APPENDIX. STABILITY AND SETTLING TIME OF A ONE-STEP CROSSPOINT LINEAR SOLVER

A.1 Circuit, conventions and result

A crosspoint array has n rows and n columns. The cell that joins row i to column j has the conductance Gᵢⱼ ≥ 0, and G is the real n × n matrix of these conductances. Row i is connected to the inverting input of amplifier i, whose other input is grounded. The output of amplifier i drives column i. An ideal source injects the current Jᵢ into row i, counted positive when it flows into the row. The currents are switched on at t = 0 and are constant afterwards.

The symbols are as follows.

uᵢ: voltage of row i
vⱼ: voltage of column j, which is the output of amplifier j
Dᵢ = Σⱼ Gᵢⱼ: total conductance of row i, taken to be positive
D: diagonal matrix of the Dᵢ
M = D⁻¹G: dimensionless feedback matrix
λ: an eigenvalue of M
μ: the smallest real part among the eigenvalues of M
|x|: Euclidean length of the vector x

Five premises define the circuit:

(a) The cells are linear and their conductances are constant in time.
(b) The wires have no resistance and the rows have no capacitance.
(c) The amplifiers draw no input current and have no output resistance.
(d) Each amplifier is an integrator with gain w/s, where s is the Laplace variable and w = 2πf is the gain-bandwidth product in rad/s for a gain-bandwidth f in hertz.
(e) The outputs stay within the linear range of the amplifiers.

G is taken to be invertible, so that the target v* = −G⁻¹J exists. The error is e = v − v*. The decay rate of the circuit is the largest number ρ such that, for every rate r below ρ, a constant C exists with |e(t)| ≤ C exp(−rt) |e(0)| for all t ≥ 0 and all real initial errors. The slowest time is τ = 1/ρ.

Result. The outputs settle to v* = −G⁻¹J from every initial state if and only if every eigenvalue of D⁻¹G has a positive real part. The slowest time is then

τ = 1/(wμ).   (1)

A.2 First derivation: an energy inequality in the time domain

Step 1, equation of motion. The amplifier inputs draw no current, so the currents into row i add up to zero:

Σⱼ Gᵢⱼ(vⱼ − uᵢ) + Jᵢ = 0.

Solving for the row voltage gives

uᵢ = (Σⱼ Gᵢⱼvⱼ + Jᵢ)/Dᵢ, or u = D⁻¹(Gv + J).

An integrator with its inverting input at uᵢ obeys dvᵢ/dt = −wuᵢ. Hence

dv/dt = −wD⁻¹(Gv + J).   (2)

Since Gv* = −J, the bracket equals G(v − v*) = Ge, and

de/dt = −wMe.   (3)

Step 2, triangular form. By Schur's theorem there is a unitary matrix U with M = UTU†, where T is upper triangular and carries the eigenvalues λ₁ … λₙ on its diagonal. Let ν be the square root of the sum of |Tⱼₖ|² over all entries above the diagonal.

Choose a number δ with 0 < δ ≤ 1, form S = diag(1, δ, δ², …, δⁿ⁻¹), and define y = S⁻¹U†e. Equation (3) becomes

dy/dt = −w(Λ + N)y,

where Λ is the diagonal matrix of the eigenvalues. The entries of N above the diagonal are Tⱼₖδᵏ⁻ʲ with k > j, and its other entries are zero. Each exponent k − j is at least 1, so each entry of N has a modulus of at most δ|Tⱼₖ|. The Cauchy–Schwarz inequality then gives |y†Ny| ≤ δν|y|².

Step 3, decay of the energy function. The squared length of y changes at the rate

d|y|²/dt = −2w Re[y†(Λ + N)y] ≤ −2w(μ − δν)|y|²,

because Re(y†Λy) = Σₖ Re(λₖ)|yₖ|² ≥ μ|y|². The product |y|² exp[2w(μ − δν)t] therefore never increases, and

|y(t)| ≤ exp[−w(μ − δν)t] |y(0)|.

The entries of S are at most 1, so |e| = |USy| ≤ |y|. The entries of S⁻¹ are at most δ¹⁻ⁿ, so |y(0)| ≤ δ¹⁻ⁿ|e(0)|. Together,

|e(t)| ≤ δ¹⁻ⁿ exp[−w(μ − δν)t] |e(0)|.   (4)

If μ > 0, a choice of δ with δν < μ makes the right-hand side vanish at long times. The circuit then settles from every initial state. Since δ can be made as small as desired, every rate below wμ satisfies the definition of A.1, and ρ ≥ wμ.

Step 4, an error that decays no faster. Take an eigenvalue λ = μ + iβ, where i is here the imaginary unit, and an eigenvector x = p + iq with real p and q. If β = 0, x can be chosen real, and (3) gives e(t) = x exp(−wμt) for e(0) = x. If β ≠ 0, the real part of x exp(−wλt) solves (3), because M is real:

e(t) = exp(−wμt) [p cos(wβt) + q sin(wβt)].   (5)

Here p is not zero. Otherwise q would be a real eigenvector of a real matrix with a non-real eigenvalue, which is a contradiction. At the times t = 2πk/(w|β|), with k = 0, 1, 2, …, the length of the error is exp(−wμt)|p|.

In both cases no bound with a rate above wμ can hold, so ρ ≤ wμ. With Step 3 this gives ρ = wμ for μ > 0, which is (1). If μ ≤ 0, the same initial error does not tend to zero, so the circuit does not settle from every initial state. This proves both directions of the result.

A.3 Second derivation: poles of the closed loop

Step 1, loop equations. The row voltage is found by superposition. With output j at vⱼ, all other outputs at zero and no injected current, row i is the tap of a voltage divider and sits at (Gᵢⱼ/Dᵢ)vⱼ. With all outputs at zero, the current Jᵢ raises the row to Jᵢ/Dᵢ. The matrix element Mᵢⱼ = Gᵢⱼ/Dᵢ is thus the fraction of output j that is fed back to input i.

Let V(s) and U(s) be the Laplace transforms of v and u, taken for Re s large enough that the integrals converge. The row voltages and the integrators give

U = MV + D⁻¹J/s,
V = [v(0) − wU]/s.

Eliminating U yields

(sI + wM)V = v(0) − (w/s)D⁻¹J,

where I is the identity matrix.

Step 2, separation of the target. Write R(s) = (sI + wM)⁻¹. Since Mv* = D⁻¹Gv* = −D⁻¹J, the source term is (w/s)Mv*. With wM = (sI + wM) − sI it follows that

R(s)(w/s)Mv* = v*/s − R(s)v*,

and therefore

V(s) = v*/s + R(s)[v(0) − v*].   (6)

The first term is the transform of the constant v*. The second contains the whole transient.

Step 3, poles. Cramer's rule writes each entry of R(s) as a polynomial of degree at most n − 1 divided by det(sI + wM), which has degree n. The poles of R(s) therefore lie among the zeros of this determinant, which are the numbers −wλ. Each of them is indeed a pole: for an eigenvector x with Mx = λx,

R(s)x = x/(s + wλ),   (7)

which diverges at s = −wλ.

Step 4, return to the time domain. A partial-fraction expansion of R(s) contains terms C/(s − p)ᵏ, where p is a pole, k is a positive integer and C is a constant matrix. The function of time that belongs to such a term is

C tᵏ⁻¹ exp(pt)/(k − 1)!.

Let K(t) be the sum of these functions. By (6),

v(t) = v* + K(t)[v(0) − v*].

If every eigenvalue has a positive real part, every pole has a negative one. Each term of K(t) then tends to zero, and v(t) tends to v*. The real parts of the poles are at most −wμ. For every η > 0 the product tᵏ⁻¹ exp(−ηt) is bounded, so all terms are bounded by a constant times exp[−(wμ − η)t]. Hence ρ ≥ wμ.

Step 5, converse. Choose an eigenvalue with real part μ and an eigenvector x. The inverse transform of (7) is K(t)x = x exp(−wλt), whose length is |x| exp(−wμt). Suppose that every real initial error obeyed a bound C exp(−rt)|e(0)|. Each column of K(t) is the response to a real initial error of unit length, so each column would obey the bound. The vector K(t)x is a combination of these columns with constant coefficients, so its length would be at most a constant times exp(−rt). This requires r ≤ wμ. Hence ρ = wμ for μ > 0, which is (1).

If μ ≤ 0, K(t)x does not tend to zero. At least one column of K(t) then does not tend to zero, and that column is the error for a real initial state. The circuit does not settle from that state. The result is proved a second time.

A.4 What each route assumes

Both routes use premises (a) to (e), constant injected currents and an invertible G. Neither assumes that M is symmetric or that it has a full set of eigenvectors.

The first route assumes that the output voltages form the complete state of the circuit, which premises (b) and (d) ensure. It assumes constant conductances so that U and S do not depend on time. Its mathematical input is Schur's theorem. It yields the explicit bound (4). When M is symmetric, T is diagonal, ν = 0, and δ = 1 gives

|e(t)| ≤ exp(−wμt) |e(0)|.   (8)

The second route assumes constant conductances so that the Laplace transform turns the loop into an algebraic equation. Its mathematical input is the partial-fraction expansion of a rational matrix. It uses the integrator premise at a single place, the gain w/s, and can therefore be repeated for another gain. For w/(s + κ) with κ > 0, the poles move to s = −κ − wλ. If they all have negative real parts, the outputs settle to −w(κI + wM)⁻¹D⁻¹J. This tends to −G⁻¹J as κ/w tends to zero.

Both routes also take equal amplifiers. If amplifier i has its own value wᵢ, and W is the diagonal matrix of these values, equation (3) reads de/dt = −WMe. The arguments then hold with wM replaced by WM, and the slowest time is the reciprocal of the smallest real part among the eigenvalues of WM.

A.5 Diagonal dominance

Let each diagonal conductance exceed the sum of the others in its row, and let m be the smallest of the ratios Gᵢᵢ/Dᵢ. Then m > 1/2. By Gershgorin's theorem every eigenvalue of M lies in a disc with centre Gᵢᵢ/Dᵢ and radius 1 − Gᵢᵢ/Dᵢ for some row i. Its real part is at least 2Gᵢᵢ/Dᵢ − 1, so μ ≥ 2m − 1 > 0 and the circuit is stable.

Each row of M adds up to 1, so the vector with all entries 1 is an eigenvector with eigenvalue 1, and μ ≤ 1. The slowest time is thus enclosed by

1/w ≤ τ ≤ 1/[w(2m − 1)].   (9)

Neither limit contains the number of rows. Multiplying all conductances by a common factor multiplies D by the same factor and leaves M and τ unchanged.

A three-row array separates dominance, stability and invertibility. Let its rows be (a, b, 0), (0, a, b) and (b, 0, a) with positive a and b. The eigenvalues of M are 1 and the pair

λ = [2a − b ± i√3 b]/[2(a + b)].

The circuit is stable for b < 2a, whereas diagonal dominance requires b < a. Dominance is therefore sufficient but not necessary. The determinant of G is a³ + b³, which is positive for all such a and b. For b ≥ 2a the linear system has a unique solution, yet the circuit does not settle to it from every initial state.

A.6 A model TaOₓ array

The model is a 64 × 64 array of TaOₓ cells with amplifiers of gain-bandwidth f = 100 MHz. Its conductance ratios are assumed. Every diagonal cell has the conductance g. The two cells next to the diagonal in each row, counted cyclically, have r₁g with an assumed r₁ = 0.2. The remaining n − 3 cells have r₀g with an assumed r₀ = 0.005. The numbers below belong to this model.

The off-diagonal conductances of a row add up to 0.705 g, which is less than g, so the matrix is diagonally dominant. The total row conductance is

Dᵢ = gd, with d = 1 + 2r₁ + (n − 3)r₀ = 1.71.

The matrix M is symmetric and cyclic. Its eigenvectors have the entries exp(2πikj/n) in row j, with k = 0, 1, …, n − 1. Applying M to them gives λ = 1 for k = 0 and, for the others,

λₖ = [1 − r₀ + 2(r₁ − r₀) cos(2πk/n)]/d.

Since r₁ > r₀ and n is even, the smallest value occurs at k = n/2, where the cosine is −1:

μ = (1 − 2r₁ + r₀)/d = 0.355.   (10)

The corresponding error changes sign from each row to the next. Equation (1) gives the slowest time

τ = 1/(2πfμ) = 4.49 ns.

The limits in (9), with m = 1/d, are 1.59 ns and 9.20 ns, and τ lies between them.

The exact μ lies above its Gershgorin bound 2m − 1 throughout the plotted range of r₁, with n = 64 and r₀ = 0.005 held fixed. The bound reaches zero at r₁ ≈ 0.35, where diagonal dominance ends, whereas μ stays positive up to r₁ ≈ 0.50. Between these two values the circuit is stable without being diagonally dominant.

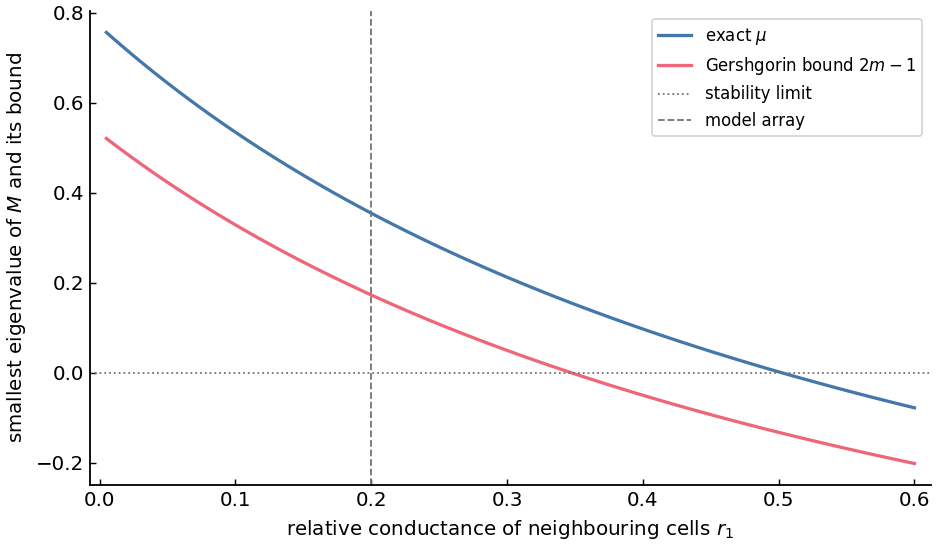

Let the outputs start from zero, so that e(0) = −v*. By (8) the error relative to the length of the target is at most exp(−t/τ). It falls to 0.1 % or less after

t = τ ln(1/ε) = 31.0 ns,

where ε is the permitted relative error. For injected currents of equal size and alternating sign, the target is itself the slowest pattern. The relative error then equals exp(−t/τ), and the full time t is needed.